# Size focusing of islands during uptake: limits and scaling

## Premises and notation

A model population of hemispherical Ag islands on SiO$_2$ grows by atomic layer deposition under three premises.

1. The cycle number $n$ is a continuous variable, and no nuclei are added after $n=0$.
2. The islands do not move, touch or exchange atoms.
3. Every island radius obeys the same law, with constants $k>0$ and $p$:

$$\frac{dr}{dn}=k\,r^{-p}. \tag{1}$$

Write $q=p+1$ and take $q>0$ unless stated otherwise. Angle brackets denote averages over islands. The initial radii $r_0$ lie in a bounded interval of positive values, with mean $a$, standard deviation $\sigma_0$ and relative spread $\varepsilon=\sigma_0/a$. At cycle $n$ the standard deviation is $\sigma$ and the relative spread is $\delta=\sigma/\langle r\rangle$. The reference island starts at $r_0=a$ and has radius $R(n)$. "Narrow" means leading order in $\varepsilon$ at fixed $p$ and fixed shape of the initial distribution.

All numerical results follow from constructed readings and assumed parameters, and belong to the model.

## Problem 1. Dimensions and the growth law

*Find the dimensionless groups, integrate (1), and relate $p$ to the uptake of one island.*

**Solution.** Count length and cycles as separate dimensions. Then $k$ has the dimension of length$^{\,q}$ per cycle. The four quantities $a$, $\sigma_0$, $k$ and $n$ contain two dimensions, so Buckingham's theorem gives two groups. We choose $\varepsilon$ and

$$\tau=\frac{n}{n_*},\qquad n_*=\frac{a^q}{qk}, \tag{2}$$

where the factor $q$ is a convention. The reference radius does not depend on $\sigma_0$, so $R=a\,\Phi(\tau)$ at given $p$. If $R$ is to become independent of $a$ at large $n$, then $\Phi\propto\tau^{1/q}$ and $R\propto(kn)^{1/q}$.

Multiplying (1) by $qr^p$ gives $d(r^q)/dn=qk$. Hence

$$\boxed{r^{p+1}=r_0^{p+1}+(p+1)kn.} \tag{3}$$

With $x=r_0/a$ this reads

$$\frac ra=f(x)=(x^q+\tau)^{1/q},\qquad R=a(1+\tau)^{1/q}. \tag{4}$$

The distribution of $r^q$ shifts rigidly, so its variance is conserved. The function $f$ increases with $x$, so the islands keep their order in size, and the median radius obeys (3) at any width.

Suppose an island takes up a volume $cr^m$ per cycle, with constants $c$ and $m$. Its volume is $2\pi r^3/3$, so $2\pi r^2\,dr/dn=cr^m$, which gives $k=c/2\pi$ and $p=2-m$. Uptake proportional to surface area gives $p=0$, uptake proportional to perimeter gives $p=1$, and equal uptake by all islands gives $p=2$.

## Problem 2. The focusing law

*Find the absolute and relative spread of a narrow population. Decide which signs of $p$ reduce $\sigma$ at any width.*

**Solution.** Differentiating (3) with respect to $r_0$ at fixed $n$ gives

$$\frac{\partial r}{\partial r_0}=\left(\frac{r_0}{r}\right)^p. \tag{5}$$

To first order, $r-R=(a/R)^p(r_0-a)$. The mean radius is therefore $R$, and every deviation from it is multiplied by the same factor:

$$\boxed{\frac{\sigma}{\sigma_0}=\left(\frac aR\right)^{p}=(1+\tau)^{-p/q},\qquad \frac{\delta}{\varepsilon}=\left(\frac aR\right)^{p+1}=\frac1{1+\tau}.} \tag{6}$$

Expressed through $\tau$, the relative spread follows the same curve for every $p>-1$.

For arbitrary width, the difference between two radii is the integral of (5) over the interval between their initial values. Each $r$ increases with $n$, so this difference shrinks for $p>0$, stays fixed for $p=0$ and grows for $p<0$. The variance is half the mean squared difference of two independently chosen radii, so $\sigma$ behaves in the same way.

## Problem 3. Few and many cycles

*Expand the results for small and large $\tau$ and locate the crossover.*

**Solution.** For $\tau<1$ apply the binomial series to $(1+\tau)^\nu$, with $\nu=1/q$, $-p/q$ and $-1$ in turn. For $\tau>1$ apply it to $\tau^\nu(1+1/\tau)^\nu$.

| Quantity | $\tau\ll1$ | $\tau\gg1$ |
|---|---|---|
| $R/a$ | $1+\dfrac{\tau}{q}-\dfrac{p\tau^2}{2q^2}+\dots$ | $\tau^{1/q}\left(1+\dfrac1{q\tau}+\dots\right)$ |
| $\sigma/\sigma_0$ | $1-\dfrac{p\tau}{q}+\dfrac{p(2p+1)\tau^2}{2q^2}+\dots$ | $\tau^{-p/q}\left(1-\dfrac{p}{q\tau}+\dots\right)$ |
| $\delta/\varepsilon$ | $1-\tau+\tau^2-\dots$ | $\dfrac1\tau\left(1-\dfrac1\tau+\dots\right)$ |

The late radius $(qkn)^{1/q}$ has lost its dependence on $a$. The late relative spread $\varepsilon n_*/n$ retains the initial state in its amplitude.

The leading early and late terms meet at $\tau=1$. To describe the passage between them, define $w=\tau/(1+\tau)$. Equations (4) and (6) give the logarithmic slopes

$$\frac{d\ln R}{d\ln n}=\frac wq,\qquad \frac{d\ln\sigma}{d\ln n}=-\frac{pw}{q},\qquad \frac{d\ln\delta}{d\ln n}=-w. \tag{7}$$

Each slope has half its limiting value at $n=n_*$. At this **crossover**, $R=2^{1/q}a$ and $\delta=\varepsilon/2$.

The early form $\varepsilon$ exceeds $\delta$ by the fraction $\tau$, and the late form $\varepsilon/\tau$ exceeds it by the fraction $1/\tau$. An accuracy of one tenth thus requires $\tau\le1/10$ for the first and $\tau\ge10$ for the second. The crossover spans two decades in cycle number by this criterion.

## Problem 4. Limits of the exponent

*Compare different exponents at the same initial radius and the same initial growth per cycle $v=ka^{-p}$.*

**Solution.** The variable $s=vn/a=\tau/q$ is now held fixed, and the narrow limit is taken first. Then

$$\ln\frac Ra=\frac{\ln(1+qs)}{q},\qquad \frac\delta\varepsilon=\frac1{1+qs},\qquad \frac{\sigma}{\sigma_0}=\frac{R/a}{1+qs}. \tag{8}$$

**Near $p=-1$.** Expansion in $q$ gives

$$\ln\frac Ra=s-\frac{qs^2}{2}+O(q^2),\qquad \frac\delta\varepsilon=1-qs+O(q^2).$$

At $q=0$ all radii are multiplied by $e^s$, and the relative spread is constant. For small positive $q$, focusing sets in at $s=1/q$. For $q<0$ the integration leading to (8) holds while $1+qs>0$, and the relative spread increases.

**Near $p=0$.** The expansion of $(1+qs)^{-p/q}$ is

$$\frac{\sigma}{\sigma_0}=1-p\ln(1+s)+O(p^2).$$

At $p=0$ every radius gains the same length, so $\delta$ falls through the growth of the mean at constant $\sigma$. For $p>0$, halving $\sigma$ requires $R/a=2^{1/p}$, which is reached at

$$\tau_{1/2}=2^{1+1/p}-1. \tag{9}$$

This value diverges exponentially in $1/p$ as $p\to0^+$.

**Large $p$.** Since $\ln(1+qs)/q$ tends to zero,

$$\frac Ra=1+\frac{\ln(1+qs)}{q}+O\!\left(\frac{\ln^2q}{q^2}\right).$$

The radius tends to $a$, and both spreads fall by the factor $1+qs$ to leading order. Equation (9) becomes $\tau_{1/2}=1+2\ln2/p+O(p^{-2})$, so the halving points of $\sigma$ and $\delta$ merge.

The thresholds for absolute and relative focusing are therefore different:

| Exponent | $\sigma$ | $\delta$ |
|---|---|---|
| $p>0$ | falls | falls |
| $p=0$ | constant | falls |
| $-1<p<0$ | rises | falls |
| $p=-1$ | rises | constant |
| $p<-1$ | rises | rises |

## Problem 5. Narrow and wide populations

*Derive the leading corrections in $\varepsilon$, and find the late behaviour at arbitrary width.*

**Solution for small width.** Put $x=1+\varepsilon z$, so that $\langle z\rangle=0$ and $\langle z^2\rangle=1$. Define the skewness $\gamma=\langle z^3\rangle$ and the kurtosis $\kappa=\langle z^4\rangle$.

With $W=\tau/(x^q+\tau)$, logarithmic differentiation of $f'=(x/f)^p$ gives $f''/f'=pW/x$. Also $W'=-qW(1-W)/x$. At $x=1$, where $W=w$, it follows that

$$A=\frac{f''}{f'}=pw,\qquad B=\frac{f'''}{f'}=pw\,[(2p+1)w-p-2].$$

Let $\sigma_1=\sigma_0(a/R)^p$ denote the narrow result. Taylor's theorem gives

$$r=R+\sigma_1\left(z+\tfrac12A\varepsilon z^2+\tfrac16B\varepsilon^2z^3+\dots\right).$$

Averaging, with $\sigma_1/R=\varepsilon/(1+\tau)$, yields

$$\langle r\rangle=R\left[1+\frac{p\,\tau\,\varepsilon^2}{2(1+\tau)^2}+O(\varepsilon^3)\right]. \tag{10}$$

The correction is largest in magnitude at $\tau=1$, where it equals $p\varepsilon^2/8$. The variance of the same series is

$$\frac{\sigma^2}{\sigma_1^2}=1+A\gamma\varepsilon+\left[\frac{A^2(\kappa-1)}4+\frac{B\kappa}3\right]\varepsilon^2+O(\varepsilon^3),$$

and its square root is

$$\frac{\sigma}{\sigma_1}=1+\frac{A\gamma}{2}\varepsilon+C\varepsilon^2+O(\varepsilon^3),\qquad C=\frac{A^2(\kappa-1-\gamma^2)}8+\frac{B\kappa}6. \tag{11}$$

A skewed population has a first-order correction, while a symmetric one begins at second order. For large $p$ at fixed $\tau$, $A$ grows as $p$ and $B$ at most as $p^2$. The expansion parameter is then $p\varepsilon$, which places the crossover from narrow to wide at $\varepsilon\sim1/p$.

**Solution for arbitrary width.** Put $Y=x^q$. Once $\tau$ exceeds the largest $Y$, equation (4) has the convergent expansion

$$\frac ra=\tau^{1/q}\left[1+\frac{Y}{q\tau}-\frac{pY^2}{2q^2\tau^2}+\dots\right].$$

The first term is common to all islands and drops out of the variance. The next two give

$$\sigma=\Lambda\sigma_0\,\tau^{-p/q}\left[1-\frac{p\,\mathrm{Cov}(Y,Y^2)}{2q\tau\,\mathrm{Var}\,Y}+O(\tau^{-2})\right],\qquad \Lambda=\frac{\sqrt{\mathrm{Var}\,Y}}{q\varepsilon}. \tag{12}$$

Thus $\sigma\propto R^{-p}$ and $\delta\simeq\Lambda\varepsilon/\tau\propto R^{-p-1}$ hold at late times for any of the admitted initial distributions. The width enters the leading term through the amplitude $\Lambda$, which tends to 1 as $\varepsilon\to0$.

## Problem 6. The exponent from a size series

*The table gives constructed readings of the median radius of the model Ag islands. Assume a uniform initial distribution with $\varepsilon$ = 0.2, and assume independent relative standard errors $e_R$ = 0.01 in the readings. Find $p$, its standard error, $n_*$ and $k$.*

| Index $j$ | 0 | 1 | 2 | 3 | 4 |
|---|---|---|---|---|---|
| Cycle $n_j$ | 0 | 100 | 200 | 300 | 400 |
| Median $R_j$ (nm) | 2.00 | 3.81 | 4.82 | 5.58 | 6.21 |

**Solution.** The initial distribution is symmetric, so its median is $a=R_0$, and the later medians follow $R(n)$. Since $n_4=2n_2$, equation (3) requires

$$R_0^q+R_4^q=2R_2^q. \tag{13}$$

For $q\ne0$ this says that $R_2$ is the power mean of order $q$ of $R_0$ and $R_4$. The power mean of two unequal numbers increases strictly with its order, so there is at most one nonzero root. Here $R_2$ exceeds the arithmetic mean of $R_0$ and $R_4$, which establishes $q>1$, and hence absolute focusing, before any fitting.

Solving (13) gives $q$ = 2.51, or **$p$ = 1.51**. With $y_j=(R_j/a)^q$, the crossover is $n_*=n_4/(y_4-1)$ = 24.6 cycles. The initial growth per cycle is $v=a/(qn_*)$ = 0.0323 nm, and $k=va^p$ = 0.0922 nm$^q$ per cycle. The two unused readings check the fit: equation (4) gives 3.81 nm at $n_1$ and 5.58 nm at $n_3$.

**Standard error.** Differentiate (13), divide by $a^q$, and use (13) to cancel the terms in $\ln a$:

$$q\,(d\ln R_0-2y_2\,d\ln R_2+y_4\,d\ln R_4)+\frac Dq\,dq=0,\qquad D=y_4\ln y_4-2y_2\ln y_2.$$

Adding the three independent contributions in quadrature gives, to first order in $e_R$,

$$\Delta p=q^2e_R\,\frac{\sqrt{1+4y_2^2+y_4^2}}{D}. \tag{14}$$

Its value is 0.18. The fitted exponent lies between the perimeter value 1 and the equal-uptake value 2, more than two standard errors from each.

To find the limits of (14), insert $y_2=1+\tau_2$ and $y_4=1+2\tau_2$, where $\tau_2=n_2/n_*$. For a short series, $D=\tau_2^2-\tau_2^3+\dots$, so

$$\Delta p=\frac{\sqrt6\,q^2e_R}{\tau_2^2}\,(1+2\tau_2+\dots).$$

The error diverges because $R=a+vn+\dots$ contains no information on $p$ at first order in $n$. For a long series, $D\simeq2\tau_2\ln2$ and $\Delta p\to\sqrt2\,q^2e_R/\ln2$, which is 0.13 here.

**Bias of a pure power law.** Identifying the slope of $\ln R$ against $\ln n$ with $1/(p_{\rm app}+1)$ defines an apparent exponent. By (7),

$$p_{\rm app}=p+\frac q\tau.$$

At the last reading $\tau$ = 16.2, and $p_{\rm app}$ = 1.67 overestimates the fitted value.

## Problem 7. The predicted spread

*Evaluate the focusing and the finite-width corrections for the fitted model.*

**Solution.** The initial standard deviation is $\sigma_0$ = 0.400 nm. Equation (6) gives:

| $n$ | $\tau$ | $\sigma$ (nm) | $\delta$ (%) |
|---|---|---|---|
| 0 | 0 | 0.400 | 20.0 |
| 100 | 4.06 | 0.151 | 3.95 |
| 200 | 8.12 | 0.106 | 2.19 |
| 400 | 16.2 | 0.0720 | 1.16 |

The relative spread is halved after 24.6 cycles and, by (9), the absolute spread after 53.3 cycles. The late form $\varepsilon/\tau$ is accurate to one tenth from 246 cycles onward.

The uniform distribution extends between $x_\pm=1\pm\sqrt3\,\varepsilon$ and has $\gamma=0$ and $\kappa=9/5$. At the last reading, (10) puts the mean 0.17 % above the median. Equation (11) puts $\sigma$ higher than $\sigma_1$ by 1.29 %, and direct integration of (4) over the distribution gives 1.28 %.

The moments needed for (12) are

$$\langle Y^l\rangle=\frac{x_+^{lq+1}-x_-^{lq+1}}{(lq+1)(x_+-x_-)},$$

and they give the late amplitude $\Lambda$ = 1.018.

## Problem 8. Crossovers that end the focusing

*(a) Relax premise 3 by giving each island a fixed coefficient $k(1+\eta\zeta)$. Here $\zeta$ is uniform, with zero mean and unit variance, and is independent of $r_0$. Assume $\eta$ = 0.05. (b) Find the range in which no islands touch, for an assumed minimum distance $d$ = 20 nm between their centres.*

**Solution (a).** Each island now has $r/a=(x^q+\tau+\tau\eta\zeta)^{1/q}$. To first order in $\varepsilon$ and $\eta$,

$$\frac{r-R}{R}=\frac{\varepsilon z+\tau\eta\zeta/q}{1+\tau}.$$

The two terms are independent, so their variances add:

$$\delta=\frac{\varepsilon}{1+\tau}\sqrt{1+\frac{\tau^2}{\tau_k^2}},\qquad \tau_k=\frac{q\varepsilon}{\eta}. \tag{15}$$

For $\tau\ll\tau_k$, equation (6) is multiplied by $1+\tau^2/(2\tau_k^2)+\dots$. For $\tau\gg\tau_k$,

$$\delta=\frac{\eta w}{q}\left(1+\frac{\tau_k^2}{2\tau^2}+\dots\right).$$

The relative spread thus tends to $\eta/q$ = 1.99 %, and $\sigma$ eventually grows in proportion to $R$. At the last reading, (15) gives $\delta$ = 2.20 %, against 1.16 % for a common $k$.

The derivative of $\delta^2$ has the sign of $\tau-\tau_k^2$. The minimum therefore lies at $\tau=\tau_k^2$ and equals $\varepsilon/\sqrt{1+\tau_k^2}$. For $\eta\ll q\varepsilon$ it is $(\eta/q)[1-1/(2\tau_k^2)+\dots]$. For $\eta\gg q\varepsilon$ it is $\varepsilon(1-\tau_k^2/2+\dots)$, so the focusing vanishes as $\tau_k\to0$.

For $p>0$ the absolute spread $\sigma=R\delta$ also has a minimum. Setting its logarithmic derivative to zero gives $\tau^2+q\tau-p\tau_k^2=0$, with the positive root

$$\tau_\sigma=\sqrt{\frac{q^2}{4}+p\tau_k^2}-\frac q2. \tag{16}$$

**Solution (b).** No two islands touch while the largest radius is below $d/2$. For a common $k$, equation (4) guarantees this up to

$$\tau_c=\left(\frac d{2a}\right)^q-x_+^q. \tag{17}$$

Within this range the narrow relative spread falls by the factor $1+\tau_c$ = 56.0. For $d\gg2ax_+$ this factor approaches $(d/2a)^q$, and for $d\to2ax_+$ it tends to 1. With the unequal coefficients of part (a), the largest is $k(1+\sqrt3\,\eta)$, so the bound becomes $\tau_c/(1+\sqrt3\,\eta)$.

The scales of the model, in ascending order, are:

| Event | Coefficients | $\tau$ | Cycle number |
|---|---|---|---|
| $\delta$ halved | common | 1 | 24.6 |
| $\sigma$ halved | common | $\tau_{1/2}$ | 53.3 |
| Equal contributions to $\delta^2$ | unequal | $\tau_k$ | 248 |
| Minimum of $\sigma$ | unequal | $\tau_\sigma$ | 275 |
| Contact bound | unequal | $\tau_c/(1+\sqrt3\,\eta)$ | 1250 |
| Contact bound | common | $\tau_c$ | 1350 |
| Minimum of $\delta$ | unequal | $\tau_k^2$ | 2490 |

The whole size series lies below both contact bounds. With a common $k$, both spreads fall throughout it. With the assumed unequal coefficients, $\sigma$ passes its minimum within the series, while $\delta$ keeps falling over the whole range in which the islands are guaranteed to stay apart.

Both spreads bend into falling power laws beyond $n_*$ when $k$ is common, whereas with unequal coefficients $\sigma$ turns upward at 275 cycles and $\delta$ levels off near $\eta/q$. The curves show $\sigma/\sigma_0$ and $\delta/\varepsilon$ against cycle number below both contact bounds, from the narrow results (6) and (15) with $\sigma=R\delta$. They use the fitted $p$ = 1.51 and $n_*$ = 24.6 cycles, with $\varepsilon$ = 0.2 and, for the unequal coefficients, $\eta$ = 0.05.

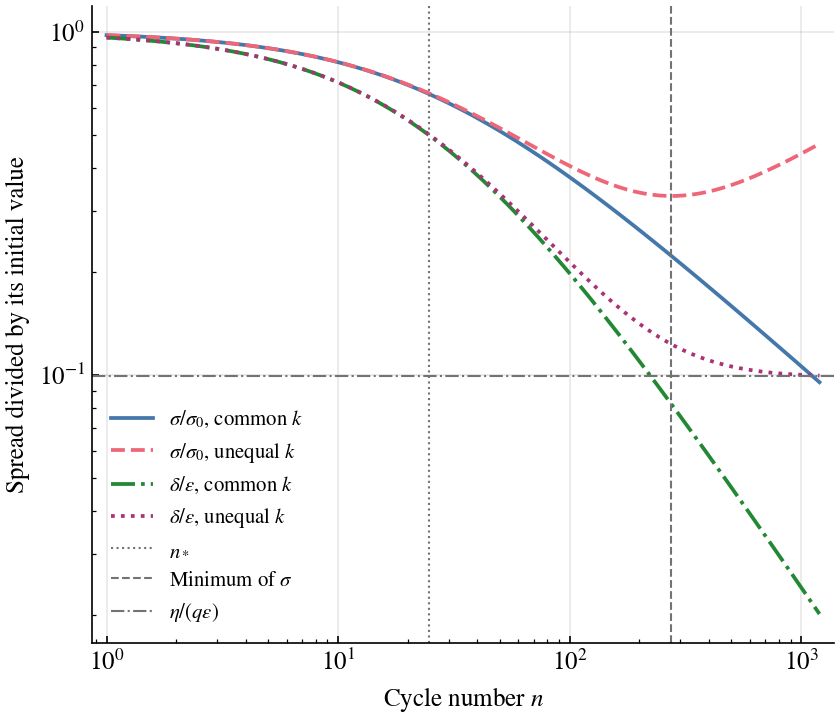

